\noindent Dear Maren,

\medskip
\noindent Each term of a potential energy distribution (PED) is the derivative of the eigenvalue with respect to a force constant, multiplied by that constant and divided by the eigenvalue. The seven problems below prove this and apply it to the ring breathing of benzene and of hexafluorobenzene.

The conventions are these. The internal coordinates $S_i$ are independent, and their number equals that of the vibrations treated. Vibrations are harmonic about a fixed geometry. With the column $S$ of coordinates,
\begin{equation}
T=\tfrac{1}{2}\dot S^{T}G^{-1}\dot S,\qquad V=\tfrac{1}{2}S^{T}FS ,
\end{equation}
where $G$ and $F$ are real, symmetric and positive definite. Normal coordinates $Q_k$ enter through $S=LQ$, and $L_k$ denotes column $k$ of $L$, with entries $L_{ik}$. The eigenvalue is $\lambda_k=(2\pi c\tilde\nu_k)^2$, with $\tilde\nu_k$ the wavenumber.

\section*{Problem 1: the energy of one mode}
Show that an $L$ exists which makes both energies diagonal. Then divide the potential energy of a single excited mode among the force constants.

\textbf{Solution.} Let $G^{1/2}$ be the symmetric positive square root of $G$. The matrix $G^{1/2}FG^{1/2}$ is real and symmetric, so the spectral theorem supplies an orthogonal matrix $C$ with
\begin{equation}
C^{T}G^{1/2}FG^{1/2}C=\Lambda ,
\end{equation}
where $\Lambda$ is diagonal with entries $\lambda_k$. Put $L=G^{1/2}C$. Substitution gives three relations:
\begin{equation}
LL^{T}=G,\qquad L^{T}G^{-1}L=1,\qquad L^{T}FL=\Lambda .
\end{equation}
The energies become $T=\tfrac{1}{2}\sum_k\dot Q_k^2$ and $V=\tfrac{1}{2}\sum_k\lambda_kQ_k^2$. Each $Q_k$ therefore obeys $\ddot Q_k=-\lambda_kQ_k$, which identifies $\lambda_k$ as the squared angular frequency. It is positive because $F$ is positive definite and $L_k$ is not zero.

Now excite mode $k$ alone, so that $S_i=L_{ik}Q_k$. The potential energy is
\begin{equation}
V=\tfrac12Q_k^2\sum_{ij}L_{ik}L_{jk}F_{ij}=\tfrac12\lambda_kQ_k^2 .
\end{equation}
For $Q_k\neq0$, division by the right-hand side gives
\begin{equation}
\sum_{ij}\frac{L_{ik}L_{jk}F_{ij}}{\lambda_k}=1 .
\end{equation}
The amplitude has cancelled, so the division is the same at every phase of the motion at which $V\neq0$. I collect the two equal terms $ij$ and $ji$ into one and define the PED by
\begin{equation}
P_{ii}^{(k)}=\frac{L_{ik}^2F_{ii}}{\lambda_k},\qquad
P_{ij}^{(k)}=\frac{2L_{ik}L_{jk}F_{ij}}{\lambda_k}\quad(i<j).
\end{equation}
The sum of all $P_{ii}^{(k)}$ and all $P_{ij}^{(k)}$ with $i<j$ is 1. A diagonal term cannot be negative. A cross term is negative when $L_{ik}L_{jk}$ and $F_{ij}$ have opposite signs.

\section*{Problem 2: the force-constant Jacobian}
Find the first-order change of $\lambda_k$ when $F$ changes and $G$ stays fixed. Assume that $\lambda_k$ is not degenerate.

\textbf{Solution.} A nondegenerate $\lambda_k$ is a simple root of $\det(F-\lambda G^{-1})=0$. It is therefore a differentiable function of the force constants, and its normalised column $L_k$ can be chosen differentiable too. Multiplying $L^{T}FL=\Lambda$ from the left by $(L^{T})^{-1}=G^{-1}L$ gives, column by column,
\begin{equation}
FL_k=\lambda_kG^{-1}L_k .
\end{equation}
Differentiate $\lambda_k=L_k^{T}FL_k$:
\begin{equation}
d\lambda_k=L_k^{T}\,dF\,L_k+2(dL_k)^{T}FL_k .
\end{equation}
By the eigenvalue equation the last term equals
\begin{equation}
2\lambda_k(dL_k)^{T}G^{-1}L_k=\lambda_k\,d\bigl(L_k^{T}G^{-1}L_k\bigr)=0 ,
\end{equation}
since the normalisation holds the bracket at 1. The change of the mode's shape thus drops out at first order, and
\begin{equation}
d\lambda_k=\sum_{ij}L_{ik}L_{jk}\,dF_{ij}.
\end{equation}
A diagonal constant occurs once in this sum. An off-diagonal constant occurs twice, because $F_{ij}=F_{ji}$ must change together. Hence
\begin{equation}
\frac{\partial\lambda_k}{\partial F_{ii}}=L_{ik}^2,\qquad
\frac{\partial\lambda_k}{\partial F_{ij}}=2L_{ik}L_{jk}\quad(i<j).
\end{equation}

\section*{Problem 3: the PED from the Jacobian}
Express the PED through the Jacobian. Convert the result to wavenumbers, and find what happens to both when a coordinate is rescaled.

\textbf{Solution.} Multiply the diagonal derivative by $F_{ii}/\lambda_k$. The outcome is the diagonal term of the PED:
\begin{equation}
P_{ii}^{(k)}=\frac{F_{ii}}{\lambda_k}\frac{\partial\lambda_k}{\partial F_{ii}}
=\frac{\partial\ln\lambda_k}{\partial\ln F_{ii}} .
\end{equation}
The same step for a pair gives
\begin{equation}
P_{ij}^{(k)}=\frac{F_{ij}}{\lambda_k}\frac{\partial\lambda_k}{\partial F_{ij}}\quad(i<j).
\end{equation}
The unit sum now has a second meaning: if all force constants grow by the same small fraction, $\lambda_k$ grows by that fraction.

Since $\lambda_k$ is proportional to $\tilde\nu_k^2$, a relative change of $\tilde\nu_k$ is half that of $\lambda_k$. For $i\le j$ and $F_{ij}\neq0$,
\begin{equation}
\frac{\partial\tilde\nu_k}{\partial F_{ij}}=\frac{\tilde\nu_k}{2F_{ij}}\,P_{ij}^{(k)} .
\end{equation}
For $F_{ij}=0$ the PED term vanishes, whereas the derivative $2L_{ik}L_{jk}$ need not. A zero in the PED is therefore no proof that the line is insensitive to that constant.

Next let $S_i'=s_iS_i$ with fixed positive factors $s_i$. Then $L_{ik}'=s_iL_{ik}$, and the unchanged potential energy requires $F_{ij}'=F_{ij}/(s_is_j)$. The factors cancel in every PED term, while the derivative with respect to $F_{ij}'$ acquires the factor $s_is_j$. Derivatives for different force constants can thus be ranked once the scale of the coordinates is fixed. In the ring below all coordinates are lengths.

\section*{Problem 4: kinematics of a breathing ring}
Take a planar ring $\mathrm{C_6Y_6}$ with the symmetry $D_{6h}$, each atom Y lying radially outside its carbon. Find $G$ for the totally symmetric vibrations.

\textbf{Solution.} A totally symmetric displacement moves all six carbons outwards by one distance $u$ and all six Y atoms outwards by one distance $v$. The side of a regular hexagon equals its circumradius, so each C--C bond lengthens by $u$ and each C--Y bond by $v-u$. The normalised symmetry coordinates are the sums of the six bond changes divided by $\sqrt6$:
\begin{equation}
S_1=\sqrt6\,u,\qquad S_2=\sqrt6\,(v-u).
\end{equation}
The kinetic energy follows from $T=3m_C\dot u^2+3m_Y\dot v^2$ as
\begin{equation}
T=\tfrac{1}{2}\bigl[m_C\dot S_1^2+m_Y(\dot S_1+\dot S_2)^2\bigr] .
\end{equation}
Reading off the matrix and inverting it gives
\begin{equation}
G^{-1}=\begin{pmatrix}m_C+m_Y&m_Y\\ m_Y&m_Y\end{pmatrix},\qquad
G=\begin{pmatrix}1/m_C&-1/m_C\\ -1/m_C&1/m_C+1/m_Y\end{pmatrix}.
\end{equation}
The negative off-diagonal entry records that an outward step of a carbon lengthens its ring bonds and shortens its C--Y bond.

\section*{Problem 5: eigenvalues and Jacobian of the ring}
Let $F_{11}$ belong to ring stretching, $F_{22}$ to C--Y stretching and $F_{12}$ to their interaction. Find the eigenvalues and the three derivatives, assuming $F_{12}\neq F_{22}$.

\textbf{Solution.} The determinant of $F-\lambda G^{-1}$ is
\begin{equation}
p(\lambda)=m_Cm_Y\lambda^2-b\lambda+F_{11}F_{22}-F_{12}^2 ,
\end{equation}
\begin{equation}
b=m_Y(F_{11}-2F_{12})+(m_C+m_Y)F_{22} .
\end{equation}
Its roots are
\begin{equation}
\lambda_\mp=\frac{b\mp\sqrt{b^2-4m_Cm_Y(F_{11}F_{22}-F_{12}^2)}}{2m_Cm_Y} .
\end{equation}
At $\lambda=F_{22}/m_Y$ the determinant equals $-(F_{12}-F_{22})^2$, which is negative. The parabola opens upwards, so this point lies strictly between the roots. They are distinct, as Problem 2 requires, and $F_{22}-\lambda_-m_Y$ is positive.

The second row of the eigenvalue equation fixes the ratio of the amplitudes in either mode:
\begin{equation}
t=\frac{L_2}{L_1}=\frac{\lambda m_Y-F_{12}}{F_{22}-\lambda m_Y} .
\end{equation}
The normalisation $L^{T}G^{-1}L=1$ then sets the scale:
\begin{equation}
L_1^2=\frac{1}{m_C+m_Y(1+t)^2} .
\end{equation}
With the result of Problem 2 the derivatives are
\begin{equation}
\frac{\partial\lambda}{\partial F_{11}}=L_1^2,\qquad
\frac{\partial\lambda}{\partial F_{22}}=t^2L_1^2,\qquad
\frac{\partial\lambda}{\partial F_{12}}=2tL_1^2 .
\end{equation}
In the lower mode $t$ is positive when $\lambda_-m_Y>F_{12}$. Ring bonds and C--Y bonds then lengthen together, and I call this mode the ring breathing.

\section*{Problem 6: benzene and hexafluorobenzene}
Give both rings the same assumed force constants: $F_{11}=750$, $F_{22}=550$ and $F_{12}=40$~N/m. The masses are 12~amu for C, 1.008~amu for H and 18.998~amu for F. Compute the PED and the Jacobian of the breathing line.

\textbf{Solution.} Within this model the two rings differ in $m_Y$ alone. The formulas of Problem 5 give $t=0.0367$ for benzene and $t=1.02$ for hexafluorobenzene. Both are positive, so the lower mode is the breathing in each ring. The PED, with $\tilde\nu$ in cm$^{-1}$, is as follows.

\begin{center}
\begin{tabular}{lrrrr}
Mode & $\tilde\nu$ & $P_{11}$ & $P_{22}$ & $P_{12}$\\ \hline
$\mathrm{C_6H_6}$, breathing & 988.8 & 0.9951 & 0.0010 & 0.0039\\
$\mathrm{C_6F_6}$, breathing & 515.9 & 0.5328 & 0.4090 & 0.0581\\
$\mathrm{C_6F_6}$, upper mode & 1396.7 & 0.4711 & 0.5948 & $-0.0659$
\end{tabular}
\end{center}

Each row sums to 1 before rounding. In the benzene model the breathing line measures the ring constant: a rise of $F_{11}$ by a small fraction raises $\lambda$ by 0.9951 of that fraction. In the fluorinated model the ring term is smaller and the C--F term is larger.

The ring term falls steadily and the C--Y term rises as the outer atom grows heavier, while the interaction term stays small. The curves give the three PED terms of the breathing mode against $m_Y$, with $m_C=12$~amu, $F_{11}=750$, $F_{22}=550$ and $F_{12}=40$~N/m held fixed; the vertical lines mark the masses of H and F.

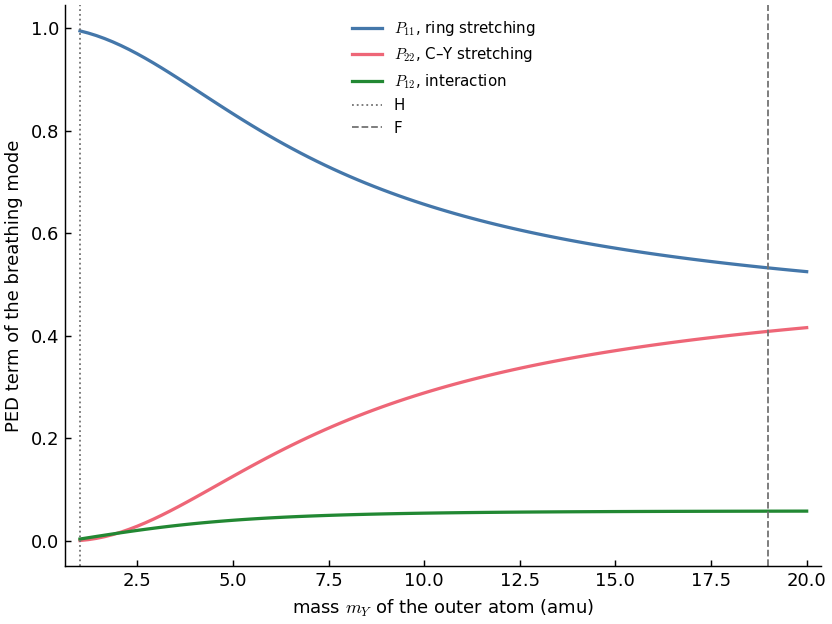

The cause can be read from $t$. The product $\lambda_-m_Y$ is 58.1~N/m for benzene and 298~N/m for hexafluorobenzene. The heavier atom makes the numerator of $t$ larger and its denominator smaller, so the C--Y bond takes a larger part in the motion. The upper mode of hexafluorobenzene has $t<0$, and with the positive $F_{12}$ its cross term is negative.

The wavenumber formula of Problem 3 turns the same numbers into the Jacobian of the breathing line, in cm$^{-1}$ per N/m.

\begin{center}
\begin{tabular}{lrrr}
Ring & $\partial\tilde\nu/\partial F_{11}$ & $\partial\tilde\nu/\partial F_{22}$ & $\partial\tilde\nu/\partial F_{12}$\\ \hline
$\mathrm{C_6H_6}$ & 0.6560 & 0.0009 & 0.0482\\
$\mathrm{C_6F_6}$ & 0.1833 & 0.1918 & 0.3750
\end{tabular}
\end{center}

For hexafluorobenzene the interaction constant has the smallest PED term and yet the largest derivative. The two statements agree, because the PED term contains the factor $F_{12}$, which is the smallest of the three constants. The PED answers for equal relative changes, the Jacobian for equal absolute changes.

\section*{Problem 7: from a line to a force constant}
Suppose that you read each breathing line 5~cm$^{-1}$ above its model value. Attribute the difference to $F_{11}$ alone and find the correction, first from the PED and then without linearisation.

\textbf{Solution.} Solving the wavenumber formula for the change of $F_{11}$ gives
\begin{equation}
\Delta F_{11}\approx\frac{2F_{11}}{P_{11}}\,\frac{\Delta\tilde\nu}{\tilde\nu} .
\end{equation}
This is 7.62~N/m for benzene and 27.3~N/m for hexafluorobenzene.

For the second route let $\lambda'$ belong to the raised line, $\lambda'=[2\pi c(\tilde\nu+\Delta\tilde\nu)]^2$. The determinant of Problem 5 is linear in $F_{11}$, so the constant that places an eigenvalue at $\lambda'$ is
\begin{equation}
F_{11}'=\lambda'(m_C+m_Y)+\frac{(F_{12}-\lambda'm_Y)^2}{F_{22}-\lambda'm_Y} .
\end{equation}
In both rings $\lambda'm_Y<F_{22}$, so $\lambda'$ is the lower root, which is the breathing mode. The corrections $F_{11}'-F_{11}$ are 7.64~N/m for benzene and 28.0~N/m for hexafluorobenzene.

The same displacement of the line thus demands a larger change of the ring constant in the fluorinated model. Both factors of the linear formula act in that direction: its breathing line has the lower wavenumber and the smaller $P_{11}$.

\medskip
\noindent Yours,\\
Anselm